# Passivation window and fastest wall-preserving cycle

## Statement

A cycle of time-multiplexed silicon etching consists of a deposition step of length $t_d$ followed by an etch step of length $t_e$. Passivation film grows at rates $D_f$ on the floor and $D_w$ on the wall, and the etch step removes it at rates $R_f$ and $R_w$. Bare floor silicon etches at rate $E$. Define

$$\rho_f=\frac{D_f}{R_f},\qquad \rho_w=\frac{D_w}{R_w},\qquad x=\frac{t_e}{t_d},\qquad v=\frac{V}{E},$$

where $V$ is the etched depth per cycle divided by $t_d+t_e$.

**Window.** The floor is etched and the coated wall is not attacked if and only if

$$\rho_f<x\le\rho_w .$$

The window is non-empty if and only if $\rho_f<\rho_w$.

**Rate.** Inside the window

$$v(x)=\frac{x-\rho_f}{1+x},$$

and the greatest value is reached at $x=\rho_w$:

$$v^*=\frac{\rho_w-\rho_f}{1+\rho_w}.$$

**Premises.** All rates are positive and constant in time and depth. The steps follow each other without a gap, silicon etching starts at the moment the film is gone, and no silicon is etched during deposition. Floor and wall are bare before the first deposition. A strip of wall newly uncovered in an etch step enters the wall criterion from the next deposition onward; lateral attack during the step that uncovers it is outside the criterion.

## Regimes and crossovers

Write $\Delta=\rho_w-\rho_f$ for the gap and $q=\rho_f/\rho_w$ for the ratio of the two parameters, with $0<q<1$. Each row gives the leading term and its first correction. A crossover is the point where the two leading terms are equal.

| Varied | Held fixed | Lower regime | Upper regime | Crossover |
|---|---|---|---|---|
| $x=\rho_f+\delta$ | $\rho_f$ | $v\simeq\frac{\delta}{1+\rho_f}-\frac{\delta^2}{(1+\rho_f)^2}$ | $v\simeq1-\frac{1+\rho_f}{x}$ | $x=1+2\rho_f$ |
| $\rho_w=\rho_f+\Delta$ | $\rho_f$ | $v^*\simeq\frac{\Delta}{1+\rho_f}-\frac{\Delta^2}{(1+\rho_f)^2}$ | $v^*\simeq1-\frac{1+\rho_f}{\rho_w}$ | $\rho_w=1+2\rho_f$ |
| $\rho_f$ | $\Delta$ | $v^*\simeq\frac{\Delta}{1+\Delta}-\frac{\Delta\rho_f}{(1+\Delta)^2}$ | $v^*\simeq\frac{\Delta}{\rho_f}-\frac{\Delta(1+\Delta)}{\rho_f^2}$ | $\rho_f=1+\Delta$ |
| $\rho_w$ | $q$ | $v^*\simeq(1-q)(\rho_w-\rho_w^2)$ | $v^*\simeq(1-q)\left(1-\frac{1}{\rho_w}\right)$ | $\rho_w=1$ |

The upper regime in $x$ can be entered within the window if $\rho_w$ is large enough. At fixed $\rho_w$, the best rate is linear in $\rho_f$: it falls from $\rho_w/(1+\rho_w)$ at $\rho_f=0$ to zero at $\rho_f=\rho_w$.

## Numbers for a model recipe

The recipe has $\rho_f=$ 1.5 and $\rho_w=$ 3. The absolute values use an assumed silicon rate $E=$ 100 nm/s and an assumed deposition time $t_d=$ 2 s, so they belong to this model recipe.

| Quantity at $x=\rho_w$ | Value |
|---|---|
| Etch step $t_e=\rho_w t_d$ | 6 s |
| Floor clearing time $\rho_f t_d$ | 3 s |
| Silicon etching time | 3 s |
| Cycle length | 8 s |
| Depth per cycle | 300 nm |
| $v^*$ | 0.375 |
| Average rate $V$ | 37.5 nm/s |

The crossover at fixed $\rho_f$ lies at $x=$ 4, beyond the upper edge of the window. The recipe is therefore confined to the lower regime, with $v^*<1/2$. Its leading term gives 0.600 and the first correction lowers this to 0.240; the full value lies between them.

## Proofs

### Dimensional analysis

Floor film, wall film and silicon depth may be measured in three independent length units, because the model never compares one of these thicknesses with another. Together with time there are four independent dimensions. The eight quantities $V,E,D_f,R_f,D_w,R_w,t_d,t_e$ therefore form $8-4=4$ independent dimensionless groups, for which $v,x,\rho_f,\rho_w$ can be taken. Hence $V=E\,v(x,\rho_f,\rho_w)$.

Two scalings follow. Multiplying $E$ by a factor multiplies $V$ by the same factor. Multiplying both step times by $\lambda$ leaves $V$ unchanged and multiplies the depth per cycle by $\lambda$.

### Window and rate

Deposition on a bare floor leaves a film of thickness $D_ft_d$, which is removed in the time

$$\frac{D_ft_d}{R_f}=\rho_ft_d .$$

If $t_e\le\rho_ft_d$, no silicon is etched in the first cycle. Any film left over delays clearing in later cycles, so none is etched then either. If $t_e>\rho_ft_d$, silicon is etched for $t_e-\rho_ft_d$ and the floor is bare again at the end, so every cycle repeats the first.

On a bare wall the film lasts for $\rho_wt_d$. If $t_e>\rho_wt_d$, the wall is attacked in the first cycle. If $t_e\le\rho_wt_d$, the film thickness changes per cycle by

$$D_wt_d-R_wt_e=R_wt_d(\rho_w-x)\ge0,$$

so the wall stays protected during every etch step. At equality the film vanishes at the instant the step ends. This proves the window, including its closed upper edge.

The depth per cycle is $E(t_e-\rho_ft_d)$. Division by $E(t_d+t_e)$, and then of numerator and denominator by $t_d$, gives $v(x)$. Its derivative is

$$\frac{dv}{dx}=\frac{(1+x)-(x-\rho_f)}{(1+x)^2}=\frac{1+\rho_f}{(1+x)^2}>0 .$$

The rate rises throughout the window, so its maximum is at $x=\rho_w$.

### Expansions

Introduce the scaled distance from the lower edge,

$$z=\frac{x-\rho_f}{1+\rho_f}.$$

Since $1+x=(1+\rho_f)(1+z)$, the rate for every $\rho_f$ falls on one curve:

$$v=\frac{z}{1+z}.$$

For small $z$ this is $z-z^2+O(z^3)$, the lower regime of the first row. For large $x$, write

$$v=1-\frac{1+\rho_f}{1+x}=1-\frac{1+\rho_f}{x}+\frac{1+\rho_f}{x^2}+O(x^{-3}).$$

The leading terms $z$ and $1$ meet at $z=1$, which is $x=1+2\rho_f$, where $v=1/2$. Setting $x=\rho_w$ gives the second row.

The full rate runs below both leading terms and is half of each where they cross, at $z=1$. Plotted against $z$ on logarithmic axes are $v=z/(1+z)$, which holds for every $\rho_f$, and the leading terms $z$ and $1$. The vertical line marks the upper window edge of the model recipe with $\rho_f=$ 1.5 and $\rho_w=$ 3, which lies at $z=$ 0.600, below the crossover.

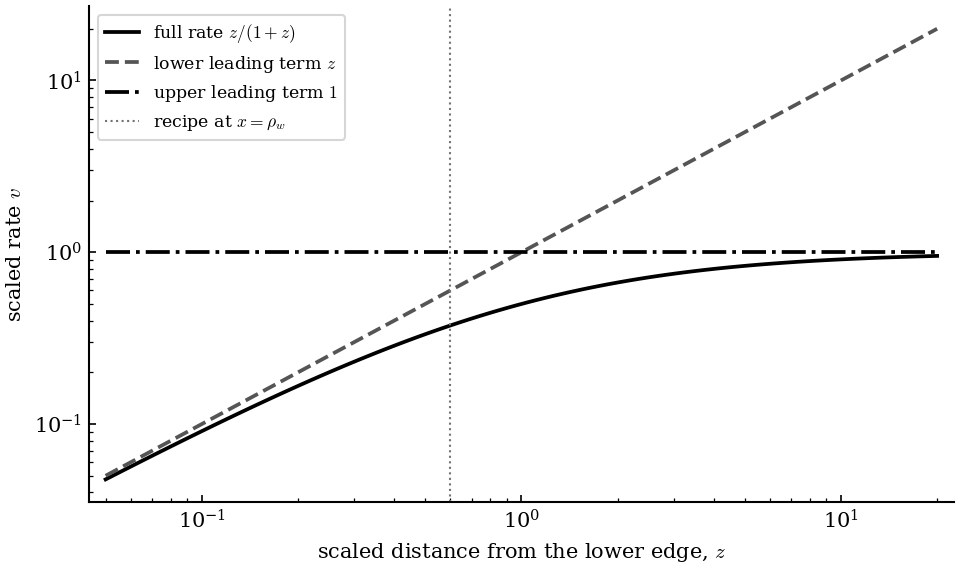

For the third row, $v^*=\Delta/(1+\Delta+\rho_f)$. Expansion in $\rho_f/(1+\Delta)$ gives the lower regime, and expansion in $(1+\Delta)/\rho_f$ gives the upper one. Equating $\Delta/(1+\Delta)$ with $\Delta/\rho_f$ gives $\rho_f=1+\Delta$.

For the fourth row, $v^*=(1-q)\rho_w/(1+\rho_w)$. Expansion in $\rho_w$ and in $1/\rho_w$ gives the two regimes, and their leading terms $(1-q)\rho_w$ and $1-q$ meet at $\rho_w=1$.

## Consequences for tuning

**Which ratio to change.** The derivatives of the best rate are

$$\frac{\partial v^*}{\partial\rho_f}=-\frac{1}{1+\rho_w},\qquad
\frac{\partial v^*}{\partial\rho_w}=\frac{1+\rho_f}{(1+\rho_w)^2}.$$

The second is smaller in magnitude by the factor $(1+\rho_f)/(1+\rho_w)<1$. For equal small absolute changes, lowering $\rho_f$ gains more than raising $\rho_w$. For equal small fractional changes the order reverses, because $\rho_w(1+\rho_f)>\rho_f(1+\rho_w)$ whenever $\rho_w>\rho_f$. For the recipe, the gains per unit fractional change are 0.375 for lowering $\rho_f$ and 0.469 for raising $\rho_w$.

**Cost of a wall margin.** Let $x=(1-m)\rho_w$ with $0\le m<1-q$, which keeps $x$ inside the window. Each cycle then adds wall film of thickness $mD_wt_d$, and the rate falls by

$$v^*-v=\frac{(1+\rho_f)\,m\rho_w}{(1+\rho_w)\,[1+(1-m)\rho_w]}
=\frac{(1+\rho_f)\rho_w}{(1+\rho_w)^2}\,m+O(m^2).$$

For $m=$ 0.1, the recipe runs at $x=$ 2.70 and $v=$ 0.324. The loss in $v$ is 0.0507, against 0.0469 from the linear term.